# Interfacial carbon activity and the graphite-free CO window

## Statement

Let SiC, SiO₂ and CO be in equilibrium at an interface held at temperature $T$. The reaction

$$\mathrm{SiC + 2\,CO \rightleftharpoons SiO_2 + 3\,C}$$

then fixes the carbon activity at the interface:

$$a_C=(K P^2)^{1/3},\qquad K=e^{-\Delta G^\circ/RT},\qquad P=\frac{p_{CO}}{p^\circ}.$$

Graphite is thermodynamically excluded if and only if

$$P<P^*=K^{-1/2}.$$

At $P=P^*$ graphite can coexist with the other phases. For $P>P^*$ the interface is supersaturated with carbon.

**Conventions.** The standard pressure $p^\circ$ is 100 kPa. Graphite has $a_C=1$. $\Delta G^\circ$ refers to one mole of reaction as written, with graphite as the carbon product. At a buried interface, $p_{CO}$ denotes the pressure of ideal CO gas whose chemical potential equals that of CO at the interface.

**Premises.** SiC and SiO₂ are pure solids of unit activity, CO follows the ideal-gas law, and boundary energies and stress are left out. The reaction and the exchange of carbon are in local equilibrium.

## The smallest model

Take a pocket at the interface with three places for carbon. The places fill in a fixed order, so there are four states, labelled by the number of carbon atoms $m=0,1,2,3$. Each atom in the pocket has the Gibbs energy of an atom in graphite.

The pocket can fill in two ways:

1. It takes up single carbon atoms from the interface, where carbon has activity $a_C$.
2. One reaction event consumes one SiC unit and two CO molecules, leaves one SiO₂ unit, and fills all three places.

In equilibrium the state probabilities are

$$p_m=\frac{a_C^m}{Z},\qquad Z=1+a_C+a_C^2+a_C^3=(1+a_C)(1+a_C^2),$$

and the two ways of filling require

$$\frac{p_3}{p_0}=a_C^3=KP^2 .$$

The mean number of carbon atoms is

$$\langle m\rangle=\frac{a_C+2a_C^2+3a_C^3}{(1+a_C)(1+a_C^2)} .$$

It is below $3/2$ for $P<P^*$, equal to $3/2$ at $P=P^*$, and above $3/2$ for $P>P^*$. The small pocket thus has its half-filling point at the edge given by the general statement.

## Numbers for a model interface

Consider a model SiO₂/4H-SiC interface at 1100 °C, or 1373.15 K. The reaction enthalpy is assumed to be $\Delta H^\circ$ = −600 kJ/mol and the reaction entropy $\Delta S^\circ$ = −350 J/(mol K), both independent of temperature. The numbers below are therefore results of the model.

From $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$ follow

- $\Delta G^\circ$ = −119 kJ/mol,
- $K$ = 3.48 × 10⁴,
- $P^*$ = 0.00536, which is a CO pressure of 536 Pa.

Two chosen pressures lie on either side of this edge.

| $p_{CO}$ (Pa) | $KP^2$ | $a_C$ | $p_0$ | $p_3$ | $\langle m\rangle$ |
|---:|---:|---:|---:|---:|---:|
| 100 | 0.0348 | 0.327 | 0.681 | 0.0237 | 0.439 |
| 536 | 1 | 1 | 1/4 | 1/4 | 3/2 |
| 2000 | 13.9 | 2.41 | 0.0433 | 0.602 | 2.41 |

At 100 Pa the empty pocket is more probable than the full one. At 2000 Pa the order is reversed.

## Proof of the general statement

At equilibrium the Gibbs energy does not change to first order when the reaction advances. Hence

$$\mu_{SiC}+2\mu_{CO}=\mu_{SiO_2}+3\mu_C .$$

The two solids have their standard chemical potentials. For the other two species,

$$\mu_{CO}=\mu_{CO}^\circ+RT\ln P,\qquad \mu_C=\mu_C^\circ+RT\ln a_C .$$

Insertion gives

$$3RT\ln a_C=-\Delta G^\circ+2RT\ln P .$$

Division by $3RT$ and exponentiation give $a_C=(KP^2)^{1/3}$.

Now let one mole of carbon pass from the interface into graphite. The change in Gibbs energy is

$$\Delta G_{gr}=\mu_C^\circ-\mu_C=-RT\ln a_C .$$

It is positive if and only if $a_C<1$. Since $a_C$ increases with $P$, this condition is $KP^2<1$, or $P<K^{-1/2}$. ∎

## Proof for the pocket

**Weights.** Filling one place from the interface changes the total Gibbs energy by $(\mu_C^\circ-\mu_C)/N_A$. The Boltzmann factor of this step is

$$\exp\left(\frac{\mu_C-\mu_C^\circ}{RT}\right)=a_C .$$

Three such steps lead from the empty to the full pocket and give the ratio $a_C^3$. One reaction event connects the same two states. It changes the Gibbs energy by $(\Delta G^\circ-2RT\ln P)/N_A$, with Boltzmann factor $KP^2$. An equilibrium state has one probability, whichever way it is reached, so $a_C^3=KP^2$.

**Mean filling.** Since $Z=\sum_m a_C^m$,

$$\langle m\rangle=a_C\frac{d\ln Z}{da_C},$$

which gives the closed form above. A second derivative gives

$$a_C\frac{d\langle m\rangle}{da_C}=\langle m^2\rangle-\langle m\rangle^2>0 .$$

The mean filling therefore rises strictly with $a_C$. At $a_C=1$ all four states are equally probable and $\langle m\rangle=3/2$. This proves the position of the half-filling point. ∎

## From the pocket to the graphite phase

The pocket changes smoothly with pressure, whereas the general statement has a sharp edge. To connect them, replace the three places by $N$ places with the same filling rule. For $a_C\ne1$ the geometric sum gives

$$Z_N=\frac{1-a_C^{N+1}}{1-a_C},$$

$$\langle m\rangle_N=\frac{a_C}{1-a_C}-\frac{(N+1)a_C^{N+1}}{1-a_C^{N+1}} .$$

For $a_C<1$ the subtracted term is positive, so

$$0<\langle m\rangle_N<\frac{a_C}{1-a_C}.$$

The bound does not depend on $N$. The filled fraction $\langle m\rangle_N/N$ therefore tends to zero as $N$ grows.

For $a_C>1$, count empty places instead of filled ones. This replaces $a_C$ by $1/a_C$, and the mean number of empty places is less than $1/(a_C-1)$. The filled fraction therefore tends to one. At $a_C=1$ it is $1/2$ for every $N$.

| Number of places $N$ | Filled fraction at 100 Pa | Filled fraction at 2000 Pa |
|---:|---:|---:|
| 3 | 0.146 | 0.804 |
| 30 | 0.0162 | 0.976 |
| 300 | 0.00162 | 0.998 |

In the limit of many places the filled fraction jumps at $P^*$. Below the edge the pocket holds a finite mean number of atoms and no macroscopic graphite. Above it, graphite fills the pocket. This is the content of the general statement.

Pockets with 3, 30 and 100 places are compared by their filled fraction as the CO pressure varies, with the temperature held at 1100 °C and the model's reaction enthalpy and entropy unchanged. The more places there are, the steeper the rise, while all three curves pass through $1/2$ at the same edge, 536 Pa.

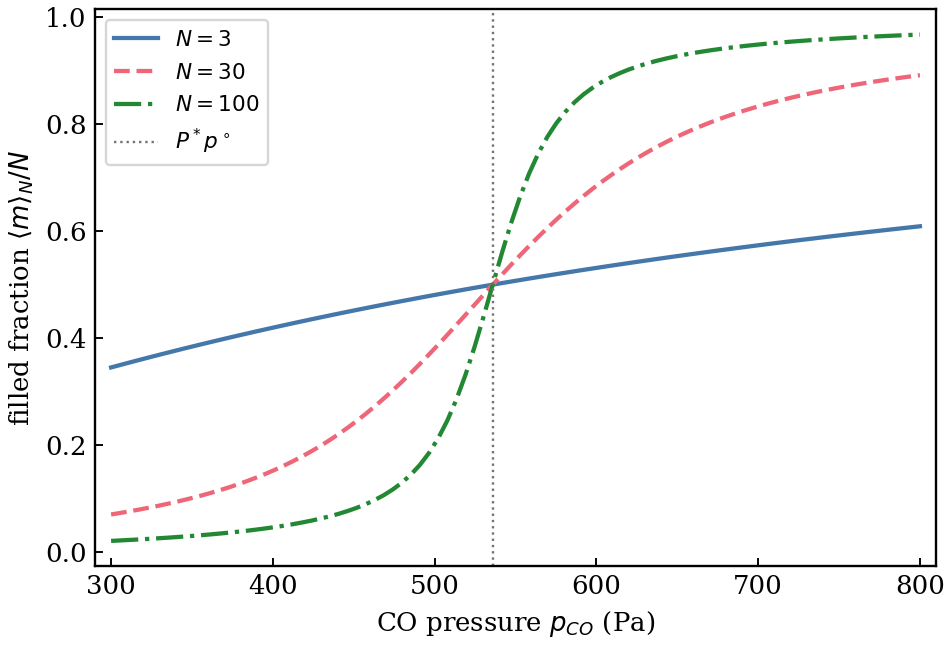

## Consequences

**Pressure.** At fixed temperature $a_C\propto P^{2/3}$. The rise from 100 Pa to 2000 Pa multiplies the carbon activity by 7.37.

**Temperature.** From $\ln P^*=\Delta G^\circ/(2RT)$ and the assumed constant $\Delta H^\circ$ and $\Delta S^\circ$,

$$\frac{d\ln P^*}{dT}=-\frac{\Delta H^\circ}{2RT^2}.$$

The assumed enthalpy is negative, so heating raises the edge. At 1200 °C the model edge is 3190 Pa. The pressure of 2000 Pa, which lies above the edge at 1100 °C, lies below it at 1200 °C.

**Reaction energy.** Adding $\delta$ to $\Delta G^\circ$ multiplies $P^*$ by $e^{\delta/2RT}$ and $a_C$ by $e^{-\delta/3RT}$. For $\delta$ = 10 kJ/mol at 1100 °C, these factors are 1.55 and 0.747.

**Silicon edge.** Exclusion of graphite does not imply exclusion of elemental silicon. For

$$\mathrm{SiC\rightleftharpoons Si+C},\qquad a_{Si}\,a_C=K_d,$$

silicon is excluded if and only if $a_{Si}<1$, which means $a_C>K_d$. Graphite and elemental silicon are therefore both excluded for

$$K_d^{3/2}K^{-1/2}<P<K^{-1/2}.$$

This interval exists if and only if $K_d<1$. Its lower edge also follows from $\mathrm{2\,SiC+SiO_2\rightleftharpoons3\,Si+2\,CO}$, whose equilibrium constant is $K_d^3/K$. With an assumed standard Gibbs energy of 60 kJ/mol for the decomposition of SiC at 1100 °C, the lower edge is 0.202 Pa. In the model, 100 Pa thus lies in the interval free of both graphite and elemental silicon.